## Limits and scaling of the diode equation with series resistance

### Conventions and explicit current

A junction with ideality factor $n$ and saturation current $I_S$ is in series with an ohmic resistance $R_S$. The voltage $V$ is taken across the whole branch, and $I$ is positive in the forward direction. The state is steady, the temperature $T$ is uniform, and all four parameters are positive. With $V_T=k_BT/q$, where $q$ is the elementary charge, and $a=nV_T$,

$$I=I_S\left[\exp\!\left(\frac{V-IR_S}{a}\right)-1\right].$$

Three independent dimensionless groups can be formed from $I$, $V$, $I_S$, $R_S$ and $a$:

$$i=\frac{IR_S}{a},\qquad v=\frac{V}{a},\qquad s=\frac{I_SR_S}{a}.$$

The model becomes $i+s=s\,e^{v-i}$. Setting $w=i+s$ gives

$$w\,e^{w}=z,\qquad z=s\,e^{v+s}.$$

Since $w=s\,e^{v-i}>0$ and $w\,e^w$ rises from zero without bound for $w>0$, the solution is unique and lies on the principal Lambert branch, $w=W_0(z)$. Hence

$$I=\frac{a}{R_S}\,W_0\!\left[\frac{I_SR_S}{a}\exp\!\left(\frac{V+I_SR_S}{a}\right)\right]-I_S .$$

The logarithm of $w\,e^w=z$ is

$$w+\ln w=L,\qquad L=\ln z=v+s+\ln s.$$

Plotted as $w$ against $L$, the characteristics for all parameter values therefore fall on one curve.

Solving the model for voltage gives $V=IR_S+a\ln(1+I/I_S)$, whose derivative is

$$\frac{dV}{dI}=R_S+\frac{a}{I+I_S}=R_S\left(1+\frac1w\right).$$

The junction and the resistor have equal differential resistances at $w=1$.

### Voltage at fixed $a$, $I_S$ and $R_S$

**Small $|V|$.** The slope is $dw/dv=w/(1+w)$, and a second differentiation gives $d^2w/dv^2=w/(1+w)^3$. At $v=0$, $w=s$, so

$$I=\frac{V}{R_S+a/I_S}\left[1+\frac{v}{2(1+s)^2}+O(v^2)\right].$$

The linear and quadratic terms have equal magnitude at $|V|=2a(1+s)^2$.

**Large reverse voltage.** As $V\to-\infty$, $z\to0$ and $W_0(z)=z-z^2+O(z^3)$. Thus

$$I=-I_S+I_S\,e^{v+s}\left[1-z+O(z^2)\right].$$

The linear law $I=V/(R_S+a/I_S)$ meets the saturation value $-I_S$ at $V=-(a+I_SR_S)$.

**Large forward voltage.** Here $L\to\infty$. Inserting $w=L-\ln w$ into its own logarithm gives $\ln w=\ln L-(\ln L)/L+\dots$, and therefore

$$w=L-\ln L+\frac{\ln L}{L}+O\!\left(\frac{\ln^2L}{L^2}\right).$$

Subtracting $s$ and restoring units yields

$$I=\frac1{R_S}\left[V-a\ln\frac{L}{s}+a\,\frac{\ln L}{L}+\dots\right].$$

The leading current is $V/R_S$, and the junction voltage grows logarithmically.

### Resistance and saturation current

At fixed $V$ and $a$, the group $s$ contains both $R_S$ and $I_S$. One pair of expansions in $s$ covers both parameters.

**Small $R_S$ or small $I_S$.** Expanding $z-z^2-s$ through second order in $s$ gives

$$I=I_S(e^v-1)\left[1-s\,e^v+O(s^2)\right].$$

The relative correction has the magnitude of $R_S$ divided by the differential resistance $a/(I_Se^v)$ of the junction without a series resistor.

**Large $R_S$ or large $I_S$.** The model can be written $i=v-\ln(1+i/s)$. Iteration for $s\to\infty$ gives

$$i=v-\frac vs+\frac{v+v^2/2}{s^2}+O(s^{-3}),\qquad
I=\frac V{R_S}\left[1-\frac a{I_SR_S}+\dots\right].$$

For $V>0$, the second correction equals the first in magnitude at $s=1+v/2$, or $I_SR_S=a+V/2$.

### The exponential voltage scale $a$

Now $a$ varies while $V$, $I_S$ and $R_S$ stay fixed.

**Small $a$.** If $V>-I_SR_S$, the voltage equation gives

$$I=\frac1{R_S}\left[V-a\ln\!\left(1+\frac V{I_SR_S}\right)+O(a^2)\right].$$

If $V<-I_SR_S$, then $z\to0$ and the ratio of $I+I_S$ to $I_S\exp[(V+I_SR_S)/a]$ tends to one. At the corner $V=-I_SR_S$, $z=s$ and $I+I_S=(a/R_S)W_0(s)$. The limiting characteristic consists of two straight pieces, $I=V/R_S$ and $I=-I_S$.

**Large $a$.** Expanding the exponential in the model and inserting the leading current $I_SV/a$ into the resistor drop gives

$$I=\frac{I_SV}{a}\left[1+\frac{V/2-I_SR_S}{a}+O(a^{-2})\right].$$

The first correction changes sign at $V=2I_SR_S$. Away from that voltage, its magnitude equals the leading term at $a=|V/2-I_SR_S|$.

### Crossovers

The condition $w=1$ is equivalent to $L=1$. It gives

$$V_\times=a(1-s-\ln s),\qquad I_\times=\frac a{R_S}-I_S .$$

The crossover lies at forward voltage for $s<1$, at zero voltage for $s=1$, and at reverse voltage for $s>1$.

At fixed $V$, the same condition reads $s\,e^s=e^{1-v}$. The crossover values of resistance and saturation current, each with the other held fixed, are

$$R_\times=\frac a{I_S}W_0(e^{1-v}),\qquad I_{S\times}=\frac a{R_S}W_0(e^{1-v}).$$

For variable $a$ and $V>-I_SR_S$, set $y=(V+I_SR_S)/a$. Then $L=1$ becomes $y+\ln y=1+\ln[1+V/(I_SR_S)]$, and

$$a_\times=\frac{V+I_SR_S}{W_0\!\left[e\left(1+V/(I_SR_S)\right)\right]}.$$

A different criterion is equal voltage across junction and resistor. With $u=v/2=i$, it requires

$$u=\ln\!\left(1+\frac us\right).$$

The function $u-\ln(1+u/s)$ is convex, vanishes at $u=0$ and has initial slope $1-1/s$. For $s<1$ it first falls and then grows without bound, so it has one positive root $u_h$. The voltage is $V_h=2au_h$ and the current is $I_h=au_h/R_S$. For $s\ge1$, the resistor takes more than half the voltage at every $V>0$.

### Numbers for a model silicon signal diode

The model has $R_S=$ 1 Ω at $T=$ 300 K, with assumed parameters $n=$ 1.8 and $I_S=$ 10⁻⁹ A. The results belong to this parameter set. They include $a=$ 0.0465 V and $s=$ 2.15 × 10⁻⁸.

| $V$ (V) | $w$ | $I$ (A) | $IR_S/V$ (%) |
|---:|---:|---:|---:|
| 0.6 | 0.00848 | 3.95 × 10⁻⁴ | 0.0658 |
| 0.7 | 0.0685 | 0.00319 | 0.455 |
| 0.9 | 1.37 | 0.0638 | 7.08 |
| 1.5 | 12.1 | 0.562 | 37.5 |

At 0.6 V, the small-$s$ formula with its first correction gives 3.94 × 10⁻⁴ A, a relative difference of 0.011 % from the Lambert solution. At 1.5 V, the large-$L$ formula through $(\ln L)/L$ gives 0.562 A, a relative difference of 0.030 %.

Equal differential resistances occur at $V_\times=$ 0.868 V and $I_\times=$ 0.0465 A. Equal voltage drops occur at the higher voltage $V_h=$ 1.93 V, where $I_h=$ 0.963 A. On the reverse side, the linear and saturation laws meet at −0.0465 V.

$V$ is varied in the figure, which shows the current on a logarithmic scale at fixed $R_S=$ 1 Ω, $T=$ 300 K, $n=$ 1.8 and $I_S=$ 10⁻⁹ A. The Lambert solution follows the exponential law of the junction alone at low voltage and bends away from it around $V_\times=$ 0.868 V. Above the crossover it rises much more slowly, but it is still clearly below $V/R_S$ at the right edge.

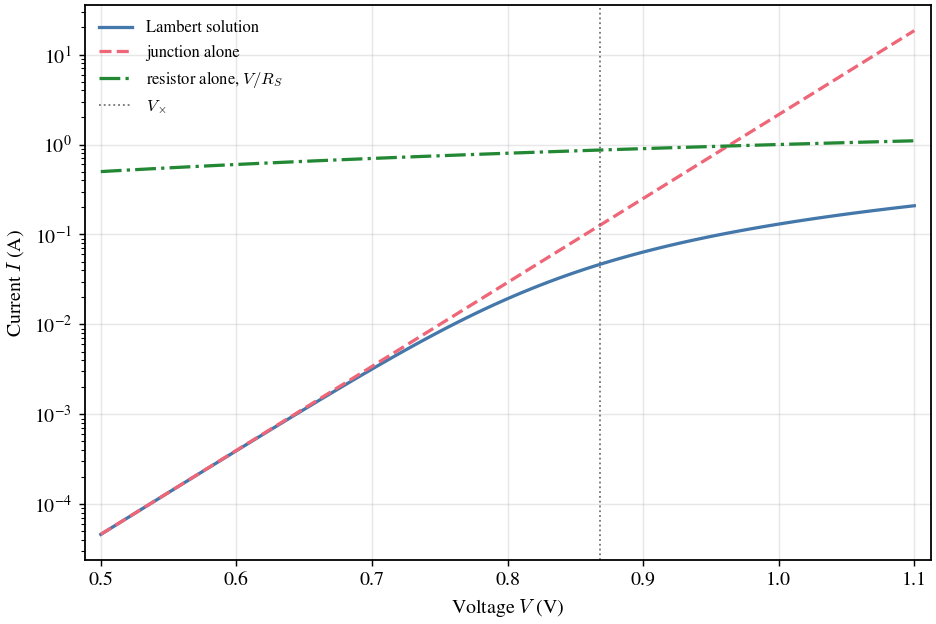

At fixed $V=$ 0.7 V, changing one parameter at a time gives these crossovers:

- **Resistance:** $R_\times=$ 37.1 Ω. The two large-resistance corrections become equal in magnitude at 3.97 × 10⁸ Ω.
- **Saturation current:** $I_{S\times}=$ 3.71 × 10⁻⁸ A.
- **Exponential voltage scale:** $a_\times=$ 0.0379 V, equivalent to $n=$ 1.47 at the stated temperature.